# Third-order self-energy diagrams and the OVGF renormalisation

**Lecturer:** Take a closed-shell, canonical Hartree–Fock (HF) determinant with real spin orbitals and a gap between the occupied levels $i,j,k,l$ and the empty levels $a,b,c,d$. The indices $p,q,r,s$ are of either kind. The perturbation is the electron repulsion minus the HF potential, and $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. We drop the off-diagonal elements of the self-energy and write $\Sigma$ for $\Sigma_{pp}$. At fixed nuclei, Dyson's equation then gives the ionisation energy $I$ of an occupied orbital $p$:

$$\omega=\varepsilon_p+\Sigma(\omega),\qquad I=-\omega.\qquad(1)$$

Define

$$X_{iab}=\frac{\langle pi\|ab\rangle}{\omega+\varepsilon_i-\varepsilon_a-\varepsilon_b},\quad Y_{aij}=\frac{\langle pa\|ij\rangle}{\omega+\varepsilon_a-\varepsilon_i-\varepsilon_j},\quad t_{ij}^{ab}=\frac{\langle ab\|ij\rangle}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}.$$

Our starting point is the second-order self-energy,

$$\Sigma^{(2)}=\tfrac12\sum\langle pi\|ab\rangle X_{iab}+\tfrac12\sum\langle pa\|ij\rangle Y_{aij}.\qquad(2)$$

Sums run over repeated orbital indices other than $p$. The poles of $X$ belong to configurations with two particles and one hole (2p1h), those of $Y$ to two holes and one particle (2h1p).

## Problem 1. Count the diagrams

*Using antisymmetrised (Hugenholtz) vertices, count the time-ordered third-order diagrams and sort them by their dependence on $\omega$.*

**Solution**

**Student:** Each vertex has two incoming and two outgoing legs. Why should three of them give a short list?

**Lecturer:** A line from a vertex back to itself is the HF potential, which the perturbation subtracts. The remaining lines join different vertices; call their numbers $n_{12},n_{13},n_{23}$. If both external legs sit on vertex 1, counting legs gives

$$n_{12}+n_{13}=2,\qquad n_{12}+n_{23}=4,\qquad n_{13}+n_{23}=4,$$

so $(n_{12},n_{13},n_{23})=(1,1,3)$. This is diagram A, a closed loop with a second-order insertion. Reversing its arrows relabels vertices 2 and 3 and gives nothing new. If the external legs sit on vertices 1 and 2, the right-hand sides are $3,3,4$ and the solution is $(1,2,2)$.

**Student:** That makes two diagrams.

**Lecturer:** The second has two choices of arrows. Let the external line enter vertex 1, which leaves one incoming and two outgoing legs. If the single line from vertex 2 is the incoming one, the double lines run parallel: the ladder C. Otherwise they run antiparallel: the ring D. No exchange of vertices maps A, C or D onto itself, so each has $3!=6$ distinct time orders, 18 in all.

By the Goldstone rules, each of the two cuts between successive vertices gives an energy denominator. It contains $\omega$ when the cut separates the two external legs. In A no cut does, so $A_1,\dots,A_6$ are constants. We number the twelve terms of C and D as follows.

| Index | Time of vertex 3 | Denominators | Number containing $\omega$ |
|---|---|---|---|
| 1 | in the middle | 2p1h, 2p1h | two |
| 2, 3 | first or last | 2p1h, 2p2h | one |
| 4, 5 | first or last | 2h1p, 2p2h | one |
| 6 | in the middle | 2h1p, 2h1p | two |

## Problem 2. The energy-dependent terms

*Express $C_1,\dots,C_6$ and $D_1,\dots,D_6$ through $X$, $Y$ and $t$.*

**Solution**

**Lecturer:** Two parallel lines with total energy $z$ propagate with

$$\Pi(z)=\frac12\sum\frac{|ab\rangle\langle ab|}{z-\varepsilon_a-\varepsilon_b}-\frac12\sum\frac{|ij\rangle\langle ij|}{z-\varepsilon_i-\varepsilon_j}.$$

Let $V$ be the matrix of antisymmetrised integrals. The frequency integral over the remaining line keeps the particle-pair poles, at $z=\omega+\varepsilon_i$, with a plus sign. It keeps the hole-pair poles, at $z=\omega+\varepsilon_a$, with a minus sign. Applied to $V\Pi V$ this rule returns (2). The ladder is $V\Pi V\Pi V$.

**Student:** That has four products, and each contains $z$ twice. Your table wants six terms, four of them with a single $\omega$.

**Lecturer:** Split the two mixed products. With $e$ the energy of the particle pair and $f$ that of the hole pair,

$$-\frac1{(z-e)(z-f)}=\frac1{f-e}\left(\frac1{z-e}-\frac1{z-f}\right).$$

The middle vertex divided by $f-e$ is $t$. Each mixed product gives two terms, and

$$\begin{aligned}C_1&=\tfrac14\sum X_{iab}\langle ab\|cd\rangle X_{icd},&C_2=C_3&=\tfrac14\sum X_{iab}\,t_{jk}^{ab}\langle jk\|pi\rangle,\\C_6&=-\tfrac14\sum Y_{aij}\langle ij\|kl\rangle Y_{akl},&C_4=C_5&=\tfrac14\sum Y_{aij}\,t_{ij}^{bc}\langle bc\|pa\rangle.\end{aligned}\qquad(3)$$

The paired terms are Hermitian conjugates, hence equal for a diagonal element with real orbitals.

The ring has no pair of equivalent lines, so the factor $\tfrac14$ is absent. In $D_1$ and $D_6$ vertex 3 scatters a particle–hole pair. In the other four it supplies an amplitude $t$, whose second particle–hole pair ends on an external vertex:

$$\begin{aligned}D_1&=\sum X_{iab}\langle bj\|ic\rangle X_{jac},&D_2=D_3&=\sum X_{iab}\,t_{ij}^{bc}\langle pc\|aj\rangle,\\D_6&=-\sum Y_{aij}\langle ak\|jb\rangle Y_{bik},&D_4=D_5&=\sum Y_{aij}\,t_{jk}^{ab}\langle pk\|ib\rangle.\end{aligned}\qquad(4)$$

Both $C_6$ and $D_6$ carry a minus sign because raising the energy of a cation state lowers its pole in $\omega$.

## Problem 3. The constant terms

*Find $A_1,\dots,A_6$.*

**Solution**

**Student:** HF already contains the static field. Aren't we counting it twice?

**Lecturer:** It contains the field of the HF density. Diagram A is the field $\sum\langle pr\|ps\rangle\rho_{rs}$ of the change $\rho$ in the density matrix. The first-order wave function consists of double excitations with amplitudes $t$, which a one-body operator cannot connect to the reference. So $\rho$ starts at second order, and its field at third. The doubles give

$$\rho_{ij}=-\tfrac12\sum t_{ik}^{ab}t_{jk}^{ab},\qquad\rho_{ab}=\tfrac12\sum t_{ij}^{ac}t_{ij}^{bc}.$$

The second-order single excitations give $\rho_{ia}=\rho_{ai}=\rho'_{ia}+\rho''_{ia}$, where, at fixed $i$ and $a$,

$$\rho'_{ia}=\frac{\sum\langle aj\|bc\rangle t_{ij}^{bc}}{2(\varepsilon_i-\varepsilon_a)},\qquad\rho''_{ia}=-\frac{\sum\langle jk\|ib\rangle t_{jk}^{ab}}{2(\varepsilon_i-\varepsilon_a)}.$$

We number the six contributions

$$\begin{aligned}A_1&=\sum\langle pi\|pj\rangle\rho_{ij},&A_3=A_4&=\sum\langle pi\|pa\rangle\rho'_{ia},\\A_2&=\sum\langle pa\|pb\rangle\rho_{ab},&A_5=A_6&=\sum\langle pi\|pa\rangle\rho''_{ia}.\end{aligned}\qquad(5)$$

The external vertex lies in the middle in $A_1$ and $A_2$, and first or last in the others. Altogether $\Sigma^{(3)}=\sum_{n=1}^6(A_n+C_n+D_n)$.

## Problem 4. Renormalise

*Build a ratio of successive orders from the terms that have simple poles like those of $\Sigma^{(2)}$, and sum the series it defines.*

**Solution**

**Lecturer:** Write (2) as $\sum_K g_K^2/(\omega-E_K)$, where $K$ runs over distinct 2p1h and 2h1p configurations with couplings $g_K$. Terms 2 to 5 contain one $X$ or $Y$ and a constant factor. Together they have the form $\sum_K2g_Kg_K'/(\omega-E_K)$, so they correct each coupling by a second-order amount $g_K'$. Define the unindexed ratio

$$A(\omega)=\frac{\sum_{n=2}^5(C_n+D_n)}{\Sigma^{(2)}}=\sum_KW_K\frac{2g_K'}{g_K},\qquad W_K=\frac{g_K^2}{(\omega-E_K)\,\Sigma^{(2)}},\qquad(6)$$

with $K$ restricted to $g_K\ne0$. The weights $W_K$ add up to one. Now assume $\Sigma^{(n+1)}=A\,\Sigma^{(n)}$ for every $n\ge3$. For $\Sigma^{(2)}\ne0$ and $|A|<1$ the geometric series sums to

$$\Sigma=\Sigma^{(2)}+\Sigma^{(3)}(1+A+A^2+\dots)=\Sigma^{(2)}+\frac{\Sigma^{(3)}}{1-A}.\qquad(7)$$

This is the outer-valence Green's function (OVGF) renormalisation with a single ratio. Since $A$ is of first order, (7) agrees with the perturbation series through third order. A negative $A$ damps $\Sigma^{(3)}$.

**Student:** Why not take $\Sigma^{(3)}/\Sigma^{(2)}$ as the ratio?

**Lecturer:** Terms 1 and 6 have double poles, which make that ratio diverge as $\omega\to E_K$. At a nondegenerate pole, $A$ tends to the finite value $2g_K'/g_K$.

**Student:** You still haven't shown that the series is geometric.

**Lecturer:** It is a premise, and a single pole shows that it need not hold. Expand $(g+g')^2/(\Delta-\kappa)$, with $\Delta=\omega-E$ and a first-order shift $\kappa$. With $A=2g'/g$ and $B=\kappa/\Delta$, the third-order term is $\Sigma^{(2)}(A+B)$. The fourth-order term is $\Sigma^{(2)}(A^2/4+AB+B^2)$, whereas (7) supplies $\Sigma^{(2)}A(A+B)$. They differ by $\Sigma^{(2)}(B^2-3A^2/4)$.

## Problem 5. A π-electron model of CO₂

*Reduce the 18 terms to closed form for the $1\pi_g$ orbital of a three-site O–C–O model.*

**Solution**

**Lecturer:** Give each atom one p orbital in each of two perpendicular planes. Plane and spin define four species $\sigma$, each with two electrons in three orbitals. Their coefficients on O, C, O are

$$\phi_1=\left(\tfrac{\cos\theta}{\sqrt2},\sin\theta,\tfrac{\cos\theta}{\sqrt2}\right),\quad\phi_2=\left(\tfrac1{\sqrt2},0,-\tfrac1{\sqrt2}\right),\quad\phi_3=\left(\tfrac{\sin\theta}{\sqrt2},-\cos\theta,\tfrac{\sin\theta}{\sqrt2}\right).$$

They stand for $1\pi_u$, $1\pi_g$ and the empty $2\pi_u$. We assume the levels $\varepsilon_1=-20$ eV, $\varepsilon_2=-15$ eV and $\varepsilon_3=5$ eV. The acute angle with $\sin^2\theta=(\varepsilon_2-\varepsilon_1)/(\varepsilon_3-\varepsilon_1)$ makes the direct O–O hopping vanish. With an assumed on-site repulsion $U=8$ eV,

$$H=\sum_{m,\sigma}\varepsilon_m n_{m\sigma}+U\sum_\mu\sum_{\sigma<\sigma'}(n_{\mu\sigma}-\nu_\mu)(n_{\mu\sigma'}-\nu_\mu).$$

Here $n$ is an occupation number, $m$ labels orbitals, $\mu$ labels atoms, and $\nu_\mu=\phi_{\mu1}^2+\phi_{\mu2}^2$. All numbers below belong to this model.

**Student:** Is the reference still HF? And may we drop the off-diagonal self-energy?

**Lecturer:** Subtracting $\nu_\mu$ removes the mean field, and different species have no exchange field, so the reference is self-consistent. Orbital 2 is odd under exchange of the oxygens, while 1 and 3 are even. Its off-diagonal self-energy therefore vanishes.

Each antisymmetrised integral is $w_{pqrs}=U\sum_\mu\phi_{\mu p}\phi_{\mu q}\phi_{\mu r}\phi_{\mu s}$ times the species factor $\delta_{\sigma_p\sigma_r}\delta_{\sigma_q\sigma_s}-\delta_{\sigma_p\sigma_s}\delta_{\sigma_q\sigma_r}$. The square of that factor, summed with one species fixed, is 6. Thus $\Sigma^{(2)}$ and $\rho$ carry the weight 3, and the ladder carries $\tfrac14\cdot2\cdot6=3$. The constant terms carry 9, since three species supply the field.

For the ring, read the factor as a matrix on the 16 particle–hole pairs of species. It has the eigenvalue 3 once and $-1$ fifteen times. The trace of its cube, divided by 4 for the fixed species of $p$, gives the weight $(3^3-15)/4=3$.

For $p=2$, parity leaves particles 3, 3 with hole 2, and holes 1, 2 in either order with particle 3. Put $u=w_{2233}$, $v=w_{1223}$ and

$$x=\frac u{\omega+\varepsilon_2-2\varepsilon_3},\qquad y=\frac v{\omega+\varepsilon_3-\varepsilon_1-\varepsilon_2},\qquad\tau_j=\frac{w_{jj33}}{2(\varepsilon_j-\varepsilon_3)}.$$

Equations (2) to (5) become $\Sigma^{(2)}=3ux+6vy$ and

$$\begin{aligned}C_1&=3x^2w_{3333},&D_1&=3x^2u,\\C_2&=3x(\tau_1w_{1122}+\tau_2w_{2222}),&D_2&=3xu\tau_2,\\C_4&=0,&D_4&=3yv(\tau_1+\tau_2),\\C_6&=-12y^2w_{1122},&D_6&=-3y^2(u+w_{1133}),\\A_1&=-9(w_{1122}\tau_1^2+w_{2222}\tau_2^2),&A_2&=9u(\tau_1^2+\tau_2^2),\\A_3&=\frac{9v\,w_{1333}\tau_1}{\varepsilon_1-\varepsilon_3},&A_5&=-\frac{9v(w_{1113}\tau_1+v\tau_2)}{\varepsilon_1-\varepsilon_3}.\end{aligned}$$

$C_4$ vanishes because no amplitude $t$ joins the odd hole pair to the even particle pair.

## Problem 6. The $1\pi_g$ ionisation energy

*Evaluate the diagrams, solve (1), and compare with full diagonalisation of $H$.*

**Solution**

**Lecturer:** At $\omega=\varepsilon_2$ the terms are:

| Term | Value (eV) | Term | Value (eV) | Term | Value (eV) |
|---|---|---|---|---|---|
| $A_1$ | -0.0569 | $C_1$ | 0.0063 | $D_1$ | 0.0010 |
| $A_2$ | 0.0135 | $C_2=C_3$ | 0.0122 | $D_2=D_3$ | 0.0010 |
| $A_3=A_4$ | -0.0495 | $C_4=C_5$ | 0 | $D_4=D_5$ | -0.0179 |
| $A_5=A_6$ | -0.0326 | $C_6$ | -0.1573 | $D_6$ | -0.0334 |

Hence $\Sigma^{(2)}=0.5664$ eV, $\Sigma^{(3)}=-0.4007$ eV and $A=-0.0170$.

**Student:** Third order cancels more than half of second order. How can $|A|$ be below a tenth?

**Lecturer:** $C_6$ and the constants supply 91 percent of $\Sigma^{(3)}$, and neither enters (6). Also, the weights in (6) have opposite signs. The 2p1h part has the ratio -0.547 and the weight -0.085; the 2h1p part has the ratio -0.058 and the weight 1.085. Their contributions partly cancel.

**Student:** Then I want a check that uses no diagrams.

**Lecturer:** Each species conserves its electron number, so the neutral molecule and the cation each have $3^4$ states. In the site basis the hopping elements are negative and connect them all. By the Perron–Frobenius theorem each lowest state is nondegenerate and has positive amplitudes. Permuting the three species that lose no electron leaves $H$ unchanged and reorders these positive amplitudes, so the state is symmetric in those species. That leaves matrices of dimension $3\times10$, and $\omega$ is the lowest neutral eigenvalue minus the lowest cation eigenvalue.

Expanded in $U$, this difference has the second-order term $0.5664$ eV and the third-order term $-0.4007$ eV. They match our sums, as they must: replacing $\omega$ by $\varepsilon_2$ inside $\Sigma$ first changes the root of (1) at fourth order.

Now solve (1), keeping the $\omega$ dependence of every term, including $A$.

| Treatment | $I(1\pi_g)$ (eV) |
|---|---|
| Koopmans, $\Sigma=0$ | 15.000 |
| Second order | 14.448 |
| Through third order | 14.836 |
| OVGF, equation (7) | 14.829 |
| Full diagonalisation | 14.650 |

Second order falls below the diagonalisation value, and third order overshoots it. At the OVGF root $A=-0.0165$, so $|A|<1$ holds and $\Sigma^{(3)}$ is multiplied by 0.984. In this model the renormalisation removes 3.4 percent of the third-order error. It gives a $1\pi_g$ ionisation energy of 14.829 eV, which lies 0.179 eV above the diagonalisation value.

The plot below follows $I(1\pi_g)$ as $U$ varies at fixed $\varepsilon_1=-20$ eV, $\varepsilon_2=-15$ eV and $\varepsilon_3=5$ eV, with the table's $U=8$ eV marked. All four curves approach the Koopmans value at weak repulsion; as $U$ grows, second order falls increasingly below the diagonalisation result, while third order overshoots it and turns upwards. The OVGF curve stays close to the third-order one throughout, because $|A|$ remains small.

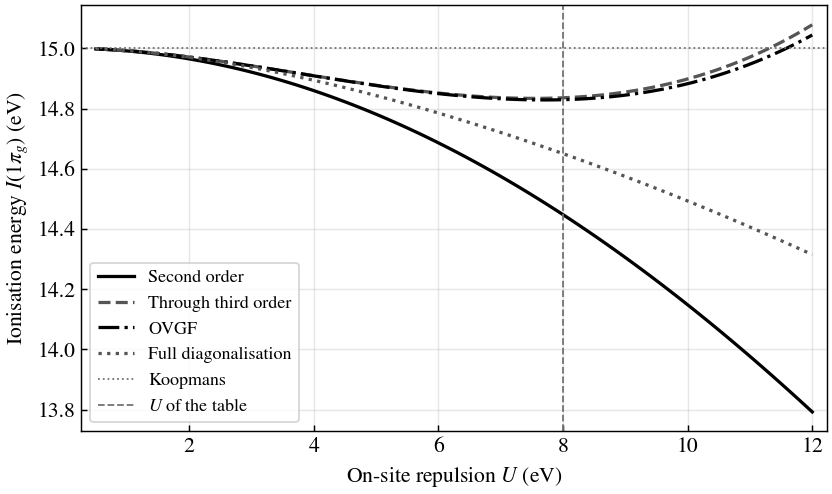

